# Channel density of stripe and closed polygonal cells

## 1. Premises and conventions

The device is a vertical n-channel MOSFET with a planar gate. Wells of p type lie in an n-type drift layer, and each well contains an n⁺ source. The gate covers the rims of the wells and the n-type gaps between them. In the on state electrons leave the source, cross the inverted rim parallel to the surface, enter the gap and flow down to the drain. Layout dimensions are measured in the plane of the surface.

1. **Periodicity.** Congruent cells, each holding one well, cover the active area without overlap. Edge termination, pads and gate runners are not counted in this area.
2. **Channel.** The well edge is the line where the junction between well and drift layer meets the surface. A channel runs along the whole of this edge. Channel width is measured along the edge, channel length $L$ across it.
3. **Well width.** The width $s>0$ is the diameter of the largest circle that fits inside the well. For a stripe this is the distance between its edges, for a square the side, and for a regular hexagon the distance between opposite sides.
4. **Gap.** Each side of the cell is parallel to a side of the well and lies a distance $a/2$ outside it, with $a>0$. Facing edges of neighbouring wells are therefore a distance $a$ apart. Corners are sharp.
5. **Comparison.** Layouts are compared at equal $s$ and equal $a$, unless another constraint is stated.

Define the pitch

$$p=s+a .$$

Let $P$ be the length of well edge in one cell and $A$ the area of the cell. An active area of $N$ cells has channel width $NP$ and area $NA$. The **channel density**, or channel width per area, is thus independent of $N$:

$$D=\frac{P}{A}. \tag{1}$$

It has the dimension of an inverse length.

## 2. Stripes

Take a piece of length $l$ along a stripe. Across the stripe the cell contains the well and two half gaps, so $A=(s+a)\,l$. The well has two edges, so $P=2l$. The ends of the piece are cuts through a continuing well and carry no channel. The length $l$ cancels in (1):

$$D_{\mathrm s}=\frac{2}{s+a}. \tag{2}$$

The stripe density depends on $s$ and $a$ through their sum. Widening the well at fixed pitch moves the two edges without changing their length.

## 3. Square wells

A square well of side $s$ has $P=4s$. By premise 4 its cell is a square of side $s+a$, so $A=(s+a)^2$ and

$$D_{\mathrm{sq}}=\frac{4s}{(s+a)^2}. \tag{3}$$

Sliding alternate rows of cells along the row direction changes neither $P$ nor $A$. Equation (3) therefore holds for staggered rows as well as for aligned rows.

## 4. Hexagonal wells

A regular hexagon consists of six equilateral triangles that meet at its centre. If opposite sides are a distance $s$ apart, each triangle has height $s/2$ and hence side $s/\sqrt3$. The well perimeter is

$$P=6\cdot\frac{s}{\sqrt3}=2\sqrt3\,s .$$

By premise 4 the cell is a regular hexagon with opposite sides a distance $p$ apart. Its six triangles have height $p/2$ and base $p/\sqrt3$:

$$A=6\cdot\frac12\cdot\frac{p}{\sqrt3}\cdot\frac p2=\frac{\sqrt3}{2}\,p^2 .$$

Division gives

$$D_{\mathrm{hex}}=\frac{2\sqrt3\,s}{(\sqrt3/2)\,p^2}=\frac{4s}{(s+a)^2}. \tag{4}$$

Relative to the square, the perimeter and the cell area are both smaller by the factor $\sqrt3/2$. A given active area holds more hexagonal cells, each with less channel, and the total channel width is the same.

## 5. Any cell with an inscribed circle

The equality of (3) and (4) follows from a property that the two cells share. Let the cell be a convex polygon whose sides all touch one circle, of centre $O$ and radius $r_{\mathrm c}$. Call its perimeter $P_{\mathrm{cell}}$.

**Step 1: area.** Join $O$ to the corners. Each resulting triangle has one side of the cell as its base and $r_{\mathrm c}$ as its height. Summing the triangles gives

$$A=\tfrac12\,r_{\mathrm c}\,P_{\mathrm{cell}} . \tag{5}$$

**Step 2: shape of the well.** Move each side inward by $a/2$. Every side keeps its direction and now lies at the distance $r_{\mathrm c}-a/2$ from $O$. The well is therefore the cell scaled about $O$ by the factor $(r_{\mathrm c}-a/2)/r_{\mathrm c}$.

**Step 3: width of the well.** Take any circle of radius $r'$ inside the well and divide the well into triangles from the centre of that circle. Each height is at least $r'$, so the well area is at least $r'P/2$. By the argument of step 1 the same area equals $(r_{\mathrm c}-a/2)P/2$. Hence $r'\le r_{\mathrm c}-a/2$, and the circle about $O$ that touches the sides is the largest. Premise 3 then gives

$$r_{\mathrm c}-\frac a2=\frac s2,\qquad r_{\mathrm c}=\frac p2,\qquad P=\frac sp\,P_{\mathrm{cell}} .$$

**Step 4: density.** Insert $P$ and (5) in (1). The cell perimeter cancels:

$$D_{\mathrm c}=\frac{(s/p)\,P_{\mathrm{cell}}}{(p/4)\,P_{\mathrm{cell}}}=\frac{4s}{(s+a)^2}. \tag{6}$$

The number of sides and the angles have dropped out. Below, "closed cell" means a cell of this class, and $D_{\mathrm c}$ is its density.

For a regular polygon with $n$ sides, each side subtends the angle $2\pi/n$ at $O$, so

$$P=n\,s\tan\frac{\pi}{n},\qquad A=\frac n4\,p^2\tan\frac{\pi}{n},$$

and the quotient is again (6).

Premise 1 restricts $n$. The interior angle is $(n-2)\pi/n$. If the cells meet side to side with $k$ corners at each vertex, the angles there add to $2\pi$:

$$k\,\frac{(n-2)\pi}{n}=2\pi\quad\Longleftrightarrow\quad(n-2)(k-2)=4 .$$

The factorisations of 4 give $(n,k)=(3,6),\ (4,4),\ (6,3)$. Triangular, square and hexagonal wells are thus the regular cases, and all three have the density (6).

A circular well of diameter $s$ centred in the hexagonal cell does not satisfy premise 4, because its gap has the least value $a$ and widens towards the cell corners. Its density follows directly from (1):

$$D_{\mathrm{circ}}=\frac{\pi s}{(\sqrt3/2)\,p^2}=\frac{\pi}{2\sqrt3}\,D_{\mathrm c}.$$

The factor is 0.907, so the circle gives less channel than the hexagon drawn around it.

## 6. Closed cells against stripes

Divide (6) by (2) and write $x=s/a$:

$$\rho\equiv\frac{D_{\mathrm c}}{D_{\mathrm s}}=\frac{2s}{s+a}=\frac{2x}{1+x}. \tag{7}$$

Three relations fix its behaviour:

$$\rho-1=\frac{s-a}{s+a},\qquad 2-\rho=\frac{2a}{s+a},\qquad \frac{d\rho}{dx}=\frac{2}{(1+x)^2}.$$

- The first has the sign of $s-a$. Closed cells have the higher density if and only if $s>a$. The layouts tie at $s=a$, and stripes have the higher density for $s<a$.
- The second is positive for every $a>0$. The gain stays below two.
- The third is positive. The gain rises monotonically with $s/a$, from 0 as $x\to0$ towards 2 as $x\to\infty$.

Solving (7) for $x$ gives the shape needed for a prescribed gain, $x=\rho/(2-\rho)$. A gain of $3/2$ requires $s=3a$.

**Result.** Under premises 1–5, for stripes and for closed cells with an inscribed circle,

$$\boxed{D_{\mathrm s}=\frac{2}{s+a},\qquad D_{\mathrm c}=\frac{4s}{(s+a)^2},\qquad \frac{D_{\mathrm c}}{D_{\mathrm s}}=\frac{2s}{s+a}<2 .}$$

No material constant enters. Scaling $s$ and $a$ by a common factor divides both densities by that factor and leaves their ratio unchanged.

### Origin of the threshold

Cut a stripe crosswise with a gap of width $a$. The cut removes a length $a$ from each of the two long edges and creates two new edges of length $s$. The net change in channel width is $2(s-a)$ per cut, which is positive for $s>a$.

Repeated cuts leave rectangular wells of width $s$ and length $l\ge s$, in cells of area $(s+a)(l+a)$. Their density obeys

$$D_{\mathrm r}=\frac{2(s+l)}{(s+a)(l+a)},\qquad \frac{D_{\mathrm r}}{D_{\mathrm s}}=1+\frac{s-a}{l+a}. \tag{8}$$

This reduces to the square at $l=s$ and tends to the stripe as $l\to\infty$. The threshold $s=a$ is the same for every $l$. The ratio is monotonic in $l$, so no rectangle exceeds the better of square and stripe.

## 7. Other constraints

### Lower limits on the dimensions

The stripe density (2) falls when either $s$ or $a$ grows. For closed cells,

$$\frac{\partial D_{\mathrm c}}{\partial a}=-\frac{8s}{(s+a)^3},\qquad \frac{\partial D_{\mathrm c}}{\partial s}=\frac{4(a-s)}{(s+a)^3}.$$

Narrowing the gap raises $D_{\mathrm c}$ at every $s$. At fixed gap, $D_{\mathrm c}$ rises with $s$ for $s<a$ and falls for $s>a$. Its maximum is

$$D_{\mathrm c}^{\max}=\frac1a\quad\text{at}\quad s=a, \tag{9}$$

which is the point where it equals $D_{\mathrm s}$.

Suppose now that each layout is optimised separately under the limits $s\ge s_0$ and $a\ge a_0$. The best stripe has the density $2/(s_0+a_0)$. The best closed cell has $a=a_0$, and there are two cases.

- If $s_0>a_0$, the allowed widths lie on the falling side of the maximum. The best choice is $s=s_0$, and closed cells win by the factor $2s_0/(s_0+a_0)$.
- If $s_0\le a_0$, the best choice is $s=a_0$, with density $1/a_0$. Since $1/a_0\le2/(s_0+a_0)$, closed cells do not win.

The criterion of section 6 thus carries over to the optimised layouts in the form $s_0>a_0$.

### Equal gap area

Let $g$ be the fraction of the surface that lies outside the wells, through which the current turns downward. A stripe well covers the fraction $s/p$ of its cell. A closed well is its cell scaled by $s/p$ in both directions and covers $(s/p)^2$. Hence

$$g_{\mathrm s}=\frac{a}{s+a},\qquad g_{\mathrm c}=1-\frac{s^2}{(s+a)^2}=g_{\mathrm s}\left(1+\frac sp\right). \tag{10}$$

At equal $s$ and $a$, closed cells have the larger gap fraction, on either side of the threshold. Eliminating $a$ from (2) and (6) with (10) gives

$$D_{\mathrm s}=\frac{2(1-g_{\mathrm s})}{s},\qquad D_{\mathrm c}=\frac{4(1-g_{\mathrm c})}{s}.$$

At equal well width and equal gap *fraction*, the closed cell therefore has twice the density of the stripe. The two gaps then differ. Setting $g_{\mathrm c}=g_{\mathrm s}$ gives

$$a_{\mathrm c}=\sqrt{s(s+a_{\mathrm s})}-s<\frac{a_{\mathrm s}}{2},$$

where the inequality holds because the geometric mean of $s$ and $s+a_{\mathrm s}$ is less than their arithmetic mean. The factor two is obtained with a gap less than half as wide, so it does not conflict with (7).

## 8. From density to channel resistance

Add three electrical premises.

6. **Sheet conductance.** The voltage $V$ across the channel tends to zero at fixed gate voltage $V_G$ above the threshold voltage $V_T$. The channel is a sheet of uniform, isotropic conductance $\sigma=\mu C_{\mathrm{ox}}(V_G-V_T)$. Here $\mu$ is the channel mobility, and $C_{\mathrm{ox}}=\varepsilon_{\mathrm{ox}}\varepsilon_0/t_{\mathrm{ox}}$ is the capacitance per area of an oxide of thickness $t_{\mathrm{ox}}$ and relative permittivity $\varepsilon_{\mathrm{ox}}$.
7. **Boundaries.** The source edge is an equipotential at $u=0$, and the well edge is an equipotential at $u=V$.
8. **Channel length.** Each side of the source lies a distance $L$ inside the well edge, with $0<2L<s$. The values of $L$ and $\sigma$ are the same for all layouts.

Let $G$ be the channel conductance of one cell. Cells conduct in parallel, so the specific channel resistance, or resistance times active area, is $R=A/G$.

In a stripe the field is uniform and equals $V/L$. The current is $\sigma PV/L$, so $G=\sigma P/L$ and

$$R_{\mathrm s}=\frac{L}{\sigma D_{\mathrm s}}=\frac{L(s+a)}{2\sigma}. \tag{11}$$

In a closed cell the channel is a frame whose inner edge is shorter than its outer edge. Define the corner factor $\eta$ by $G=\eta\,\sigma P/L$. Then

$$R_{\mathrm c}=\frac{L}{\sigma\eta D_{\mathrm c}},\qquad \frac{R_{\mathrm s}}{R_{\mathrm c}}=\eta\rho . \tag{12}$$

### Bounds on the corner factor

Current conservation in a uniform sheet gives $\nabla^2u=0$. By Dirichlet's principle the solution minimises the dissipated power among continuous, piecewise smooth functions with the boundary values of premise 7:

$$GV^2=\min_u\ \sigma\int|\nabla u|^2\,dA . \tag{13}$$

By step 2 of section 5, source and well are similar polygons about $O$. Their inscribed circles have radii $r_1=s/2-L$ and $r_2=s/2$. Write $\lambda=2L/s$, so that $r_1/r_2=1-\lambda$. A similar polygon whose inscribed circle has radius $r$ has the perimeter $\kappa r$, with $\kappa=2P/s$.

**Upper bound.** Label each point of the frame by the $r$ of the similar polygon that passes through it. In the sector belonging to one side, $r$ is the Cartesian coordinate normal to that side. Hence $|\nabla r|=1$, and the band between $r$ and $r+dr$ has the area $\kappa r\,dr$. The trial function

$$u=V\,\frac{\ln(r/r_1)}{\ln(r_2/r_1)}$$

meets both boundary conditions. Inserting it in (13) gives

$$G\le\frac{\sigma}{\ln^2(r_2/r_1)}\int_{r_1}^{r_2}\frac{\kappa r\,dr}{r^2}=\frac{\sigma\kappa}{\ln(r_2/r_1)} .$$

Multiplication by $L/(\sigma P)$ turns this into $\eta\le\lambda/[-\ln(1-\lambda)]$.

**Lower bound.** On each side of the source erect a rectangle that reaches across the channel to the well edge. The rectangles do not overlap, and their total width is $\kappa r_1=P(1-\lambda)$. Let $y$ run across one of them from 0 to $L$. For the true potential the Cauchy–Schwarz inequality gives

$$V^2=\left(\int_0^L\frac{\partial u}{\partial y}\,dy\right)^2\le L\int_0^L\left(\frac{\partial u}{\partial y}\right)^2dy .$$

The corner regions and the derivative along the edge make non-negative contributions to (13). Dropping them leaves $G\ge\sigma P(1-\lambda)/L$.

Together,

$$\eta_-\equiv1-\lambda\ \le\ \eta\ \le\ \frac{\lambda}{-\ln(1-\lambda)}\equiv\eta_+ . \tag{14}$$

Both bounds tend to 1 as $L/s\to0$. In that limit the resistance ratio (12) equals the density ratio (7).

### Shift of the threshold

For $0<z<1$ one has $\operatorname{artanh}z>z$. With $z=\lambda/(2-\lambda)$,

$$-\ln(1-\lambda)=2\operatorname{artanh}\frac{\lambda}{2-\lambda}>\frac{2\lambda}{2-\lambda},$$

so $\eta_+<1-\lambda/2$. Combining this with (7), (12) and (14) gives

$$\frac{2(s-2L)}{s+a}\le\frac{R_{\mathrm s}}{R_{\mathrm c}}<\frac{2(s-L)}{s+a}. \tag{15}$$

The left side exceeds 1 for $s>a+4L$, and closed cells then have the lower channel resistance. The right side is at most 1 for $s\le a+2L$, and stripes then have the lower channel resistance. Under premises 1–8 the electrical break-even thus lies between $s=a+2L$ and $s=a+4L$, and the resistance ratio also stays below two.

## 9. Numerical illustration

Take a model of a square-cell silicon power MOSFET with wells of width $s$ = 10 µm. The following parameters are assumed, and the results belong to this model.

| Assumed parameter | Value |
|---|---|
| Gap $a$ | 5 µm |
| Channel length $L$ | 1 µm |
| Oxide thickness $t_{\mathrm{ox}}$ | 50 nm |
| Oxide permittivity $\varepsilon_{\mathrm{ox}}$ | 3.9 |
| Channel mobility $\mu$ | 400 cm²/(V s) |
| Gate overdrive $V_G-V_T$ | 5 V |
| Side of the square active area | 3 mm |

**Geometry.** The pitch is 15 µm, and the active area of 9 mm² holds 40000 square cells. Each has 40 µm of well edge. Equations (2), (6) and (10) give the following values for the square cells and for stripes with the same $s$ and $a$.

| Quantity | Stripes | Square cells |
|---|---|---|
| Channel density $D$ (µm⁻¹) | 0.133 | 0.178 |
| Total channel width (m) | 1.20 | 1.60 |
| Gap fraction $g$ | 0.333 | 0.556 |

Since $s>a$, the squares have the higher density, by the factor $\rho$ = 1.33. By (4), hexagonal wells of the same width and gap give the same density as the squares. Shrinking the wells to $s=a$ would raise it to the maximum (9), 0.200 µm⁻¹, where stripes equal it.

**Resistance.** The oxide capacitance is 69.1 nF/cm², and the sheet conductance is $\sigma$ = 0.138 mS. Equation (11) gives $R_{\mathrm s}$ = 0.543 mΩ cm². The density ratio alone, with $\eta=1$, would give 0.407 mΩ cm² for the squares.

With $\lambda$ = 0.200, equation (14) confines the corner factor to the range from 0.800 to 0.896. By (12), $R_{\mathrm c}$ then lies between 0.454 and 0.509 mΩ cm². Over the active area, the channels contribute between 5.05 and 5.66 mΩ with square cells, against 6.03 mΩ with stripes.

**Break-even.** For these wells the two densities are equal at a gap of 10 µm. By (15), square cells have the lower channel resistance for gaps below 6.0 µm, and stripes have it for gaps of 8.0 µm or more. The assumed gap lies in the first range, and the density gain of 1.33 yields a gain in channel conductance between 1.07 and 1.20.

The gain of square cells over stripes is plotted against the gap $a$ at fixed $s$ = 10 µm and $L$ = 1 µm, both as the density ratio $\rho$ and as the bounds $\eta_-\rho$ and $\eta_+\rho$ on $R_{\mathrm s}/R_{\mathrm c}$. The density ratio approaches two as the gap closes and falls through 1 at $a=s$. The corners put both bounds below it, so the electrical break-even comes at a narrower gap, between $s-4L$ and $s-2L$.

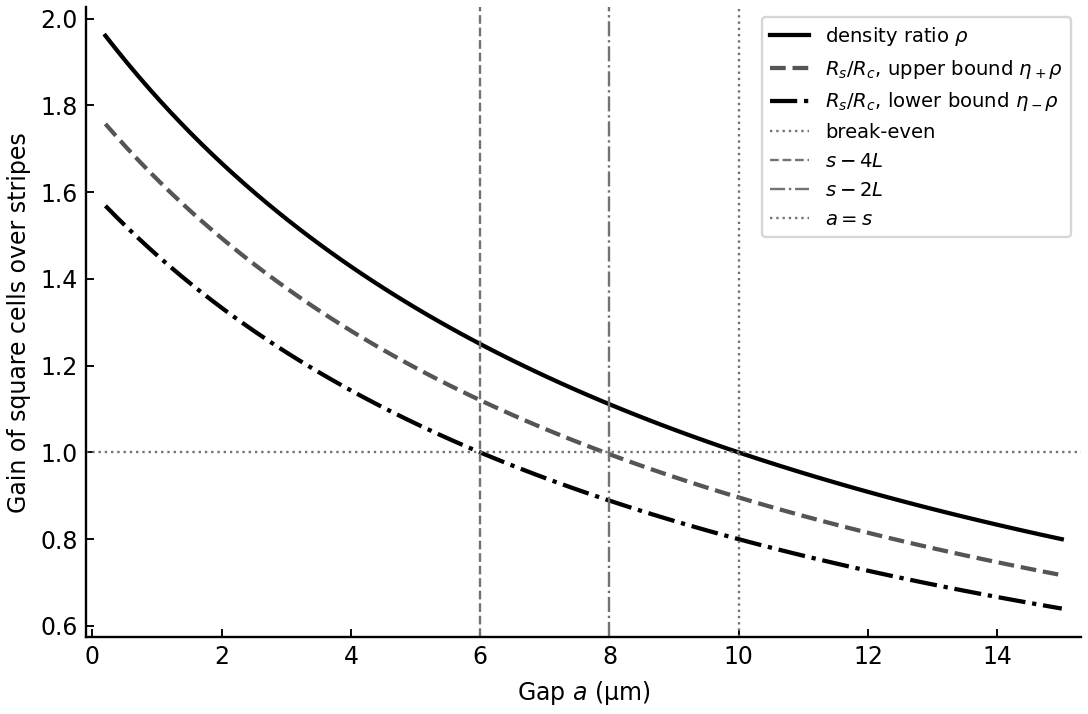

